# Equal domains in the NEXAFS tilt formula: ethylene on Si(100)

## Statement

**Symmetric formula.** Let a vector orbital, with axis $\mathbf O$, be tilted by $\alpha$ from the surface normal. Let $\theta$ be the grazing angle, measured between the X-ray beam and the surface, and let $P$ be the fraction of the incident intensity whose electric field lies in the plane of incidence. If the azimuths of $\mathbf O$ are distributed with threefold or higher rotational symmetry, the resonance intensity is

$$I_0(\theta,\alpha)=A\left\{\frac P3\left[1+\frac{(3\cos^2\theta-1)(3\cos^2\alpha-1)}2\right]+\frac{1-P}2\sin^2\alpha\right\}.$$

**The assumption examined.** In a layer with two domains turned by a right angle, each domain having twofold symmetry, this formula requires equal contributions from the domains, or a special azimuth of the beam. Let the domains hold fractions $f_1$ and $f_2=1-f_1$ of the molecules, and define

$$\delta=f_1-f_2,\qquad \eta=\delta\cos2\psi,$$

where $\psi$ is the angle between the plane of incidence and the surface projection of $\mathbf O$ in domain 1.

**Correction.** For unequal domains $I=I_0+\Delta I$, with

$$\Delta I=\frac{A\,\eta}2\,\sin^2\alpha\,\left[P\sin^2\theta-(1-P)\right].$$

This term is linear in $\delta$, and no higher power of $\delta$ follows it.

**Effect on the tilt.** A scan over $\theta$ at fixed $\psi$, fitted with the symmetric formula and a free amplitude, returns an apparent tilt $\alpha'$ given by

$$\cot^2\alpha'=\frac{\cot^2\alpha-\eta(1-P)}{1+\eta(2P-1)},$$

provided the numerator is not negative. To first order in $\eta$,

$$\alpha'-\alpha=\frac{\eta}{2}\tan\alpha\left[(1-P)\sin^2\alpha+(2P-1)\cos^2\alpha\right].$$

The fit has no residual that could reveal the imbalance.

**Size in the model layer.** The layer has an assumed tilt of 70°, an assumed $P$ of 0.9 and an assumed fraction $f_1$ of 0.6. With the plane of incidence along the projected orbital axis of domain 1, the intensity at normal incidence changes by 16 % and the apparent tilt becomes 72.7°.

## Premises and conventions

Ethylene on Si(100) is treated here as a model layer. The final state is a vector orbital along the C–C axis. In each domain this axis is tilted out of the surface plane, and the two opposite senses of tilt occur equally often. The second domain is the first one turned by $\pi/2$ about the normal. The tilt is the same in both domains, with $0<\alpha<\pi/2$.

The initial state is a carbon 1s orbital, and the transition is treated in the dipole approximation. The molecules absorb independently, so their intensities add. The factor $A$ is the same for both domains and at all angles of incidence.

The two field components, in the plane of incidence and perpendicular to it, are either incoherent or a quarter period apart in phase. In both cases their intensities add without a cross term, because $\mathbf O$ is real. The ranges are $0<P\le1$ and $|\eta|<1$.

## Where the assumption enters

Take $z$ along the surface normal and $x$ in the plane of incidence. The unit vectors are

$$\mathbf e_\parallel=(\sin\theta,0,\cos\theta),\qquad \mathbf e_\perp=(0,1,0),$$

$$\mathbf O=(\sin\alpha\cos\varphi,\ \sin\alpha\sin\varphi,\ \cos\alpha).$$

The in-plane field therefore makes the angle $\theta$ with the normal. The dipole matrix element between an s state and the p component along $\mathbf O$ is a vector parallel to $\mathbf O$, so the intensity for a field direction $\mathbf e$ is proportional to $(\mathbf e\cdot\mathbf O)^2$. For one molecule this gives

$$\frac{I_\parallel}{A}=\cos^2\theta\cos^2\alpha+\sin^2\theta\sin^2\alpha\cos^2\varphi+\tfrac12\sin2\theta\sin2\alpha\cos\varphi,$$

$$\frac{I_\perp}{A}=\sin^2\alpha\sin^2\varphi .$$

The measured intensity is the average of $P I_\parallel+(1-P)I_\perp$ over the layer. Since $\cos^2\varphi=(1+\cos2\varphi)/2$, the azimuths enter through two averages, $\langle\cos\varphi\rangle$ and $\langle\cos2\varphi\rangle$.

For $n$ equally populated azimuths $\varphi_j=\varphi_0+2\pi j/n$, with $j=0,\dots,n-1$, the geometric sum gives

$$\sum_{j=0}^{n-1}e^{im\varphi_j}=e^{im\varphi_0}\,\frac{1-e^{2\pi im}}{1-e^{2\pi im/n}}=0$$

whenever $m$ is an integer that is not a multiple of $n$. For $n\ge3$ this covers $m=1$ and $m=2$, so both averages vanish. The result is

$$\frac{I_0}{A}=P\cos^2\theta\cos^2\alpha+\frac{\sin^2\alpha}{2}\left(1-P\cos^2\theta\right),$$

where $P\sin^2\theta+1-P=1-P\cos^2\theta$ was used. Replacing $\sin^2\alpha$ by $1-\cos^2\alpha$ in the part proportional to $P$ turns this into the symmetric formula stated above.

For $n=2$ the case $m=1$ still vanishes, but $m=2$ is a multiple of $n$, and $\langle\cos2\varphi\rangle=\cos2\varphi_0$ survives. A single domain thus fails to meet the condition of the formula at a general azimuth. The assumption of equal domains enters at this point: it sets $\langle\cos2\varphi\rangle$ to zero by cancellation between the domains.

## Derivation of the correction

Domain 1 has the azimuths $\psi$ and $\psi+\pi$. Domain 2 has $\psi+\pi/2$ and $\psi+3\pi/2$. Hence $\langle\cos\varphi\rangle=0$ and

$$\langle\cos2\varphi\rangle=f_1\cos2\psi-f_2\cos2\psi=\delta\cos2\psi=\eta .$$

It follows that $\langle\cos^2\varphi\rangle=(1+\eta)/2$ and $\langle\sin^2\varphi\rangle=(1-\eta)/2$. The in-plane field gains $\eta\sin^2\theta\sin^2\alpha/2$, and the perpendicular field loses $\eta\sin^2\alpha/2$. Weighting these changes with $P$ and $1-P$ gives the stated $\Delta I$.

Three consequences can be read off.

- At $\psi=\pi/4$ the correction vanishes for every $\delta$. The plane of incidence then bisects the projected axes of the two domains.
- Turning the sample by $\pi/2$ about its normal changes the sign of $\eta$. The mean of the two intensities is $I_0$.
- For $P\ge1/2$ the correction vanishes at the grazing angle with $\sin^2\theta=(1-P)/P$. The gain of the in-plane field and the loss of the perpendicular field balance there.

## Why a polar scan does not reveal the imbalance

Write $g=P\cos^2\theta$. The symmetric intensity for a tilt $\alpha'$ and an amplitude $A'$ is

$$\frac{A'\sin^2\alpha'}2\left[1+g\,(2\cot^2\alpha'-1)\right].$$

Since $P\sin^2\theta-(1-P)=2P-1-g$, the intensity with unequal domains is

$$I=\frac{A\sin^2\alpha}2\left[1+\eta(2P-1)+g\,(2\cot^2\alpha-1-\eta)\right].$$

Both expressions are linear in $g$. They agree at all $\theta$ if their constant terms and their slopes agree. Dividing slope by constant term gives

$$2\cot^2\alpha'-1=\frac{2\cot^2\alpha-1-\eta}{1+\eta(2P-1)} .$$

Adding 1 to both sides yields the stated expression for $\cot^2\alpha'$. Its denominator is positive because $|\eta|<1$ and $|2P-1|\le1$. Equality of the constant terms, with $1/\sin^2\alpha'=1+\cot^2\alpha'$, then fixes the amplitude:

$$\frac{A'}A=1+\eta\,(3P-2)\sin^2\alpha .$$

The imbalance is thus absorbed by the two fitted quantities $A'$ and $\alpha'$. Adding more grazing angles at the same azimuth does not separate it from a change of tilt.

For the first-order shift, expand the apparent value:

$$\cot^2\alpha'-\cot^2\alpha=-\eta\left[(1-P)+(2P-1)\cot^2\alpha\right]+O(\eta^2).$$

The derivative of $\cot^2\alpha$ with respect to $\alpha$ is $-2\cos\alpha/\sin^3\alpha$. Division by it gives the stated shift. For $P\ge1/2$ the bracket in that shift is positive, so a majority domain whose projected axis lies in the plane of incidence makes the orbital appear flatter.

For $P=1$ the relation reduces to

$$\tan^2\alpha'=(1+\eta)\tan^2\alpha,\qquad \alpha'-\alpha\simeq\frac{\eta}{4}\sin2\alpha .$$

## The angle without tilt dependence

In the symmetric formula the coefficient of $\cos^2\alpha$ is $A(3P\cos^2\theta-1)/2$. For $P\ge1/3$ the tilt dependence therefore vanishes at

$$\cos^2\theta_0=\frac1{3P}.$$

For $P=1$ this is $\theta_0=$ 54.7°.

With unequal domains the coefficients of $\cos^2\alpha$ and $\sin^2\alpha$ in $I$ must be equal:

$$P\cos^2\theta=\tfrac12\left[P(1+\eta)\sin^2\theta+(1-P)(1-\eta)\right].$$

Solving for $\cos^2\theta$ gives

$$\cos^2\theta_\eta=\frac{1+\eta(2P-1)}{P(3+\eta)} .$$

This value does not exceed 1 if $P\ge(1-\eta)/(3-\eta)$. The right-hand side decreases with $\eta$ and equals $1/2$ at $\eta=-1$, so $P\ge1/2$ suffices for all $\eta$ considered. At the old angle $\theta_0$ and for $P=1$, the intensity becomes $A(1+\eta\sin^2\alpha)/3$, so a tilt dependence returns in proportion to the imbalance.

## Size for the model layer

The assumed parameters are those given in the statement: a tilt of 70°, $P$ of 0.9 and $f_1$ of 0.6. They give $\delta=$ 0.20. For $\psi=0$ the intensities are as follows.

| Grazing angle $\theta$ | $I_0/A$ | $I/A$ | $\Delta I/I_0$ |
|---|---|---|---|
| 20° | 0.184 | 0.184 | 0.25 % |
| 50° | 0.321 | 0.359 | 12 % |
| 90° | 0.442 | 0.512 | 16 % |

The correction passes through zero at $\theta=$ 19.5°. At the smallest angle in the table it is below one percent, whereas at normal incidence it exceeds one tenth. The ratio of grazing to normal intensity, from which the tilt is found, therefore changes mainly through its denominator.

The apparent tilt follows from the closed relation:

| Azimuth of the plane of incidence | $\eta$ | Apparent tilt $\alpha'$ |
|---|---|---|
| $\psi=0$ | 0.20 | 72.7° |
| $\psi=\pi/4$ | 0 | 70° |
| $\psi=\pi/2$ | −0.20 | 66.9° |

At $\psi=0$ the closed relation gives a shift of 2.70°, and the first-order formula gives 2.86°. In the first-order formula, a shift of one degree at $\psi=0$ corresponds to $\delta=$ 0.070, or to a majority fraction of 0.535.

The expansion of the closed relation to first order in $\eta$ is illustrated by plotting the apparent tilt from both formulas against $f_1$, with $\psi=0$, a true tilt of 70° and $P=$ 0.9 held fixed. The two curves touch at equal domains, where both give the true tilt. Away from that point the first-order line lies above the closed relation, and the gap grows faster when domain 1 is in the minority.

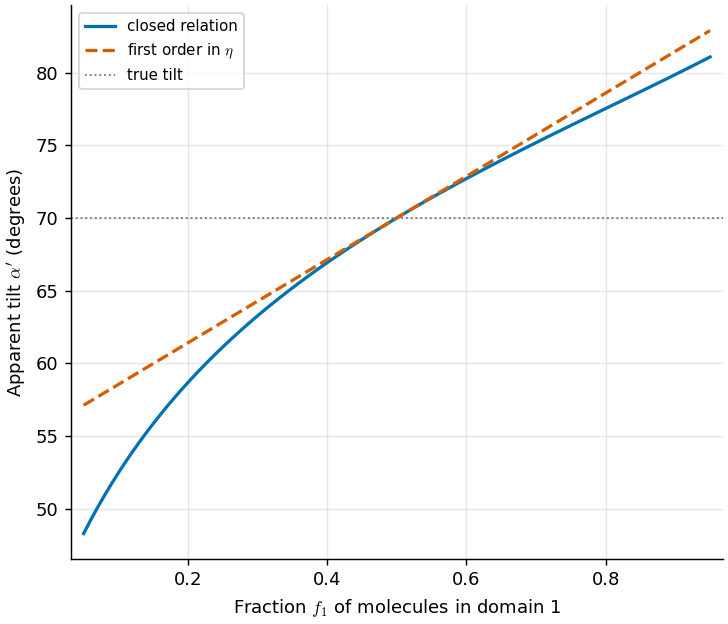

The angle without tilt dependence moves from 52.5° for equal domains to 50.6° at $\psi=0$.

A real apparent tilt requires $\cot^2\alpha\ge\eta(1-P)$. With the same $P$, domain fractions and $\psi=0$, this fails for a true tilt above 82.0°. The measured ratio of grazing to normal intensity is then smaller than the symmetric formula allows for any tilt.

## Measuring and removing the correction

At normal incidence, $\theta=\pi/2$, the intensity is

$$I=\frac{A\sin^2\alpha}{2}\left[1+\eta(2P-1)\right].$$

Measure it at $\psi=0$ and at $\psi=\pi/2$, and call the results $I_a$ and $I_b$. The unknown tilt and amplitude cancel in the contrast

$$\frac{I_a-I_b}{I_a+I_b}=(2P-1)\,\delta .$$

For known $P\ne1/2$ this determines $\delta$. In the model layer the contrast is 0.16.

The true tilt then follows from a polar scan at one azimuth by inversion of the closed relation:

$$\cot^2\alpha=\left[1+\eta(2P-1)\right]\cot^2\alpha'+\eta(1-P).$$

Alternatively, the intensities at two azimuths a right angle apart are averaged at each $\theta$ before fitting. Their corrections have opposite signs and equal magnitudes, so the symmetric formula applies to the average and returns $\alpha$ under the stated premises.